# Relative adsorption and the dividing surface: notes in the margin

**At the statement.** A flat interface of area $A$ separates two fluid phases $a$ and $b$ that share the components $1,\dots,K$. The interfacial tension is $\gamma$. In the bulk phases $c_i^a$ and $c_i^b$ are numbers of atoms per volume, and $\eta^a$ and $\eta^b$ are entropies per volume. Chemical potentials $\mu_i$ are counted per atom. Write $\Delta c_i=c_i^a-c_i^b$ and $\Delta\eta=\eta^a-\eta^b$. Let $\Gamma_i$ and $s$ be the excess number of atoms $i$ and the excess entropy per area, both defined with a chosen dividing surface. The claim has two parts. First, the relative quantities

$$\Gamma_i^{(1)}=\Gamma_i-\Gamma_1\frac{\Delta c_i}{\Delta c_1},\qquad s^{(1)}=s-\Gamma_1\frac{\Delta\eta}{\Delta c_1}$$

do not change when the dividing surface is shifted. Second, between neighbouring equilibrium states,

$$d\gamma=-s^{(1)}\,dT-\sum_{i>1}\Gamma_i^{(1)}\,d\mu_i .$$

**At "in equilibrium".** Five premises are used.

1. $T$ and every $\mu_i$ are uniform through both phases and the interface.
2. The interface is flat and no external field acts, so both phases have the same pressure $p$.
3. The components are independent: no chemical reaction links their numbers.
4. The system is a prism. Its side walls stand perpendicular to the interface, and its two end faces lie where the densities have their bulk values.
5. Component 1 satisfies $\Delta c_1\neq0$.

## From the energy to the tension

**At "$dU=T\,dS-p\,dV+\gamma\,dA+\sum_i\mu_i\,dN_i$".** Here $U$, $S$, $V$ and $N_i$ belong to the whole prism, interface included. The equation defines $\gamma$ as the change of $U$ with $A$ at fixed $S$, $V$ and $N_i$. No dividing surface has been named, so $\gamma$ does not depend on one.

**At "integrating".** Place copies of the prism side by side, so that the interface continues from one to the next. The quantities $U,S,V,A,N_i$ then all grow by the same factor, while $T,p,\gamma,\mu_i$ stay as they are. Thus $U$ is homogeneous of degree one in $S,V,A,N_i$, and Euler's theorem gives

$$U=TS-pV+\gamma A+\sum_i\mu_iN_i .$$

Take the differential of this equation and subtract the expression for $dU$. What remains is

$$A\,d\gamma=-S\,dT+V\,dp-\sum_iN_i\,d\mu_i. \tag{1}$$

**At "the bulk phases obey Gibbs–Duhem".** Repeat the argument for a uniform piece of one phase, which has no interfacial term, and divide by its volume:

$$dp=\eta^a\,dT+\sum_ic_i^a\,d\mu_i,\qquad dp=\eta^b\,dT+\sum_ic_i^b\,d\mu_i. \tag{2}$$

The same $dp$ stands in both equations because the interface is flat and remains flat. The same $dT$ and $d\mu_i$ stand there because of equilibrium.

## The excesses and their arbitrariness

**At "excess".** Draw a plane parallel to the interface. It divides $V$ into $V^a$ on the side of phase $a$ and $V^b=V-V^a$ on the other side. Compare the prism with two uniform phases that fill these volumes up to the plane:

$$\Gamma_i=\frac{N_i-V^ac_i^a-V^bc_i^b}{A},\qquad s=\frac{S-V^a\eta^a-V^b\eta^b}{A}. \tag{3}$$

Moving an end face farther into its own phase adds equal amounts to $N_i$ and to the subtracted term. The excesses therefore do not depend on the length of the prism.

**At "hence the adsorption equation".** Multiply the first equation of (2) by $V^a$, the second by $V^b$, and add them. The left side is $V\,dp$. Inserting it in (1) and dividing by $A$ gives

$$d\gamma=-s\,dT-\sum_i\Gamma_i\,d\mu_i. \tag{4}$$

This removes $dp$. All $K$ differentials $d\mu_i$ are still present, and so is the arbitrary plane.

**At "let the surface be moved".** Move the plane by a distance $\delta$, counted positive towards $b$. Then $V^a$ grows by $A\delta$ and $V^b$ shrinks by $A\delta$, while $N_i$, $S$ and $A$ stay fixed. From (3),

$$\Gamma_i'=\Gamma_i-\delta\,\Delta c_i,\qquad s'=s-\delta\,\Delta\eta. \tag{5}$$

An excess with $\Delta c_i\neq0$ can thus be given any value, of either sign, by a choice of $\delta$. This is a statement about the bookkeeping, since no atom has moved.

**At "the combination is invariant".** Insert (5) in the definition of the relative adsorption:

$$\Gamma_i'-\Gamma_1'\frac{\Delta c_i}{\Delta c_1}
=\Gamma_i-\delta\,\Delta c_i-\Gamma_1\frac{\Delta c_i}{\Delta c_1}+\delta\,\Delta c_1\frac{\Delta c_i}{\Delta c_1}
=\Gamma_i-\Gamma_1\frac{\Delta c_i}{\Delta c_1}.$$

The two terms in $\delta$ cancel. Replacing $\Gamma_i$ by $s$ and $\Delta c_i$ by $\Delta\eta$ gives the same cancellation for $s^{(1)}$. Setting $i=1$ gives $\Gamma_1^{(1)}=0$.

**At "independent of the surface", a second proof.** Put $r=\Delta c_i/\Delta c_1$ and use (3):

$$A\,\Gamma_i^{(1)}=N_i-rN_1-V^a\,(c_i^a-rc_1^a)-V^b\,(c_i^b-rc_1^b).$$

The two brackets differ by $\Delta c_i-r\,\Delta c_1=0$, so they are equal. The volumes then enter through their sum alone:

$$A\,\Gamma_i^{(1)}=N_i-rN_1-V\,(c_i^a-rc_1^a). \tag{6}$$

The right side contains the contents of the prism, its total volume and bulk densities. No plane occurs in it.

## Why one chemical potential must go

**At "the coefficients are the derivatives of $\gamma$".** In (4) they are not. Subtract the two equations of (2):

$$\Delta\eta\,dT+\sum_i\Delta c_i\,d\mu_i=0. \tag{7}$$

The differentials in (4) are tied together by (7), so $\mu_1$ cannot be varied while $T$ and all other $\mu_i$ are held. This also settles an apparent contradiction: $\gamma$ does not depend on the plane, yet every coefficient in (4) may. By (5), a shift changes the right side of (4) by

$$\delta\left(\Delta\eta\,dT+\sum_i\Delta c_i\,d\mu_i\right),$$

which vanishes by (7).

**At "$T,\mu_2,\dots,\mu_K$ are independent".** Counting equations suggests this, and the implicit function theorem proves it. Regard the pressure of each phase as a continuously differentiable function of $T$ and all $\mu_i$. Coexistence demands

$$p^a(T,\mu_1,\dots,\mu_K)-p^b(T,\mu_1,\dots,\mu_K)=0 .$$

By (2), the derivative of the left side with respect to $\mu_1$ is $\Delta c_1$, which is not zero. Near a given state the condition can therefore be solved for $\mu_1$ as a function of $T,\mu_2,\dots,\mu_K$, and these $K$ variables may be changed freely.

**At "eliminating $d\mu_1$".** Solve (7):

$$d\mu_1=-\frac{\Delta\eta}{\Delta c_1}\,dT-\sum_{i>1}\frac{\Delta c_i}{\Delta c_1}\,d\mu_i .$$

Insert this in (4), where $d\mu_1$ has the coefficient $-\Gamma_1$, and collect terms:

$$d\gamma=-\left(s-\Gamma_1\frac{\Delta\eta}{\Delta c_1}\right)dT-\sum_{i>1}\left(\Gamma_i-\Gamma_1\frac{\Delta c_i}{\Delta c_1}\right)d\mu_i .$$

The brackets are $s^{(1)}$ and $\Gamma_i^{(1)}$, which proves the second part of the claim. Since the remaining differentials are free, each coefficient is now a derivative along coexistence:

$$s^{(1)}=-\left(\frac{\partial\gamma}{\partial T}\right)_{\mu_2,\dots,\mu_K},\qquad
\Gamma_i^{(1)}=-\left(\frac{\partial\gamma}{\partial\mu_i}\right)_{T,\;\mu_j\;(j>1,\;j\neq i)} .$$

The right sides refer to no plane, which gives a third proof of invariance.

## Two readings of the result

**At "choose the surface so that $\Gamma_1=0$".** By (5), this plane is reached from any other by the shift $\delta=\Gamma_1/\Delta c_1$. There the definition gives $\Gamma_i=\Gamma_i^{(1)}$ and $s=s^{(1)}$. The choice is a short way to calculate the invariants, and (6) gives the same values without it. If $\Delta c_1$ were zero, no shift could change $\Gamma_1$, and (7) would contain no $d\mu_1$ to solve for.

**At "the temperature coefficient of the tension".** The entropy $s^{(1)}$ belongs to a derivative at fixed $\mu_2,\dots,\mu_K$. Holding the composition fixed is a different path. Take two components and let $x$ be the fraction of component 2 in phase $a$. Where $T$ and $x$ can serve as coordinates along coexistence, the chain rule gives

$$\left(\frac{\partial\gamma}{\partial T}\right)_x=-s^{(1)}-\Gamma_2^{(1)}\left(\frac{\partial\mu_2}{\partial T}\right)_x .$$

The slope at fixed composition equals $-s^{(1)}$ when the last product vanishes.

## Illustration: a liquid Sn–Bi surface

**At "a model that can be solved".** Let phase $a$ be a liquid Sn–Bi alloy, with Sn as component 1 and Bi as component 2, and let $x$ be its bulk atomic fraction of Bi. Phase $b$ is taken as empty, so its densities and its pressure are zero. The liquid is modelled as layers of thickness $d$, with an area $f$ per site and one atom on every site. An atom $i$ has the statistical weight $q_i(T)$ on an inner site and $q_i\,e^{-\varepsilon_i/kT}$ in the outermost layer. These weights do not depend on the neighbours.

**At "the bulk of the model".** An inner site has the grand partition function $\sum_iq_ie^{\mu_i/kT}$. Its grand potential is $-p$ times the site volume, hence zero, so this sum equals one. Each term is then the fraction of its component:

$$q_{\rm Sn}e^{\mu_{\rm Sn}/kT}=1-x,\qquad q_{\rm Bi}e^{\mu_{\rm Bi}/kT}=x .$$

At fixed $T$ it follows that $d\mu_{\rm Bi}=kT\,dx/x$ and $d\mu_{\rm Sn}=-kT\,dx/(1-x)$.

**At "the surface of the model".** Euler's equation gives the grand potential $U-TS-\sum_i\mu_iN_i=-pV+\gamma A$. With $p=0$ it is $\gamma A$, and it comes from the outermost layer:

$$\gamma=-\frac{kT}{f}\ln\left[(1-x)e^{-\varepsilon_{\rm Sn}/kT}+x\,e^{-\varepsilon_{\rm Bi}/kT}\right].$$

For the pure liquids this becomes $\gamma_i=\varepsilon_i/f$. With $B=\exp[f(\gamma_{\rm Sn}-\gamma_{\rm Bi})/kT]$, the tension and the Bi fraction $y$ of the outermost layer are

$$\gamma=\gamma_{\rm Sn}-\frac{kT}{f}\ln(1-x+Bx),\qquad y=\frac{Bx}{1-x+Bx}.$$

**At "three surfaces, one answer".** Put the plane first at the outer face of the liquid. The outermost layer holds $y/f$ Bi atoms per area where the uniform liquid would hold $x/f$, so

$$\Gamma_{\rm Bi}=\frac{y-x}{f},\qquad\Gamma_{\rm Sn}=-\frac{y-x}{f}.$$

The bulk densities are $c_{\rm Bi}=x/(fd)$ and $c_{\rm Sn}=(1-x)/(fd)$. The relative adsorption is therefore

$$\Gamma_{\rm Bi}^{({\rm Sn})}=\frac{y-x}{f}\left(1+\frac{x}{1-x}\right)=\frac{y-x}{f(1-x)} .$$

Take $T=$ 600 K and $x=$ 0.2. The assumed parameters are $f=$ 0.1 nm², $d=$ 0.3 nm, $\gamma_{\rm Sn}=$ 0.55 J/m² and $\gamma_{\rm Bi}=$ 0.4 J/m². They give $B=$ 6.11 and $y=$ 0.605: the outermost layer of the model is richer in Bi than its bulk. Now move the plane into the liquid, first by one layer, which is $\delta=-d$, and then to the place where $\Gamma_{\rm Sn}=0$. The latter lies 0.152 nm below the outer face. Excesses are in atoms per nm².

| Dividing surface | $\Gamma_{\rm Sn}$ | $\Gamma_{\rm Bi}$ | $\Gamma_{\rm Bi}^{({\rm Sn})}$ |
|---|---|---|---|
| outer face | −4.05 | 4.05 | 5.06 |
| one layer deeper | 3.95 | 6.05 | 5.06 |
| $\Gamma_{\rm Sn}=0$ | 0 | 5.06 | 5.06 |

The Sn excess changes sign between the first two rows, and the last column stays the same.

Both excesses $\Gamma_{\rm Sn}$ and $\Gamma_{\rm Bi}$ rise as the plane is moved into the liquid, whereas the relative adsorption $\Gamma_{\rm Bi}^{({\rm Sn})}$ stays level. They are plotted against the depth of the plane below the outer face, at $T=$ 600 K and $x=$ 0.2, with $f$, $d$, $\gamma_{\rm Sn}$ and $\gamma_{\rm Bi}$ as in the table. At the marked depth of 0.152 nm, where $\Gamma_{\rm Sn}$ passes through zero, the line of $\Gamma_{\rm Bi}$ crosses that of the relative adsorption.

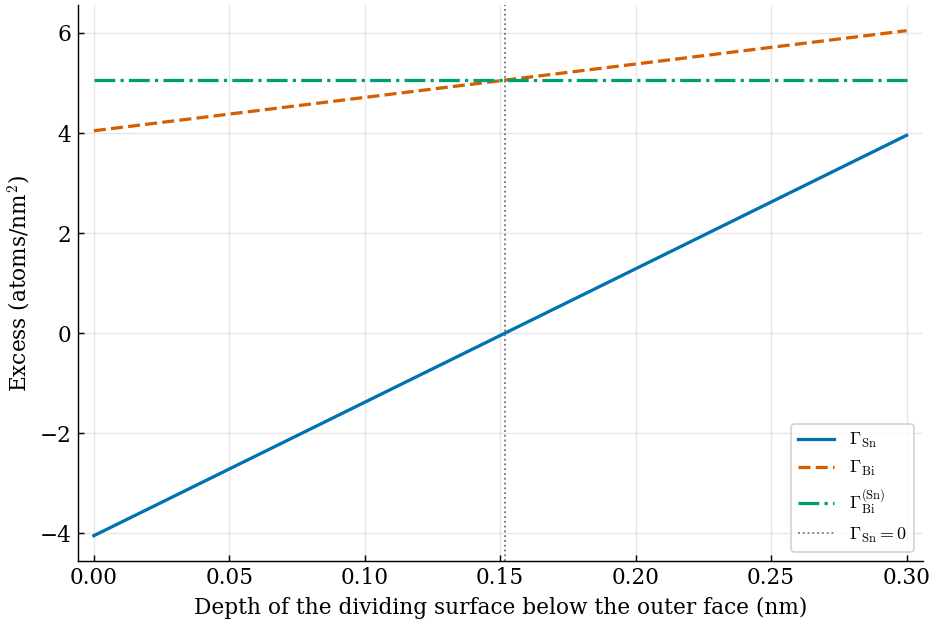

**At "and the tension follows".** At fixed $T$ the general result predicts

$$\frac{d\gamma}{dx}=-\Gamma_{\rm Bi}^{({\rm Sn})}\frac{kT}{x}=-\frac{kT}{f}\,\frac{y-x}{x(1-x)} .$$

Differentiating the model's tension directly gives $-(kT/f)(B-1)/(1-x+Bx)$. The two agree, because $y-x=x(1-x)(B-1)/(1-x+Bx)$. To first order, raising $x$ by 0.01 changes the tension of the model by −0.00209 J/m².

With the plane at the outer face, the Bi term $-\Gamma_{\rm Bi}\,d\mu_{\rm Bi}$ alone gives −0.00168 J/m², which is too small in magnitude by the factor $1-x$. The Sn term $-\Gamma_{\rm Sn}\,d\mu_{\rm Sn}$ supplies the missing −4.19 × 10⁻⁴ J/m². The relative adsorption contains both.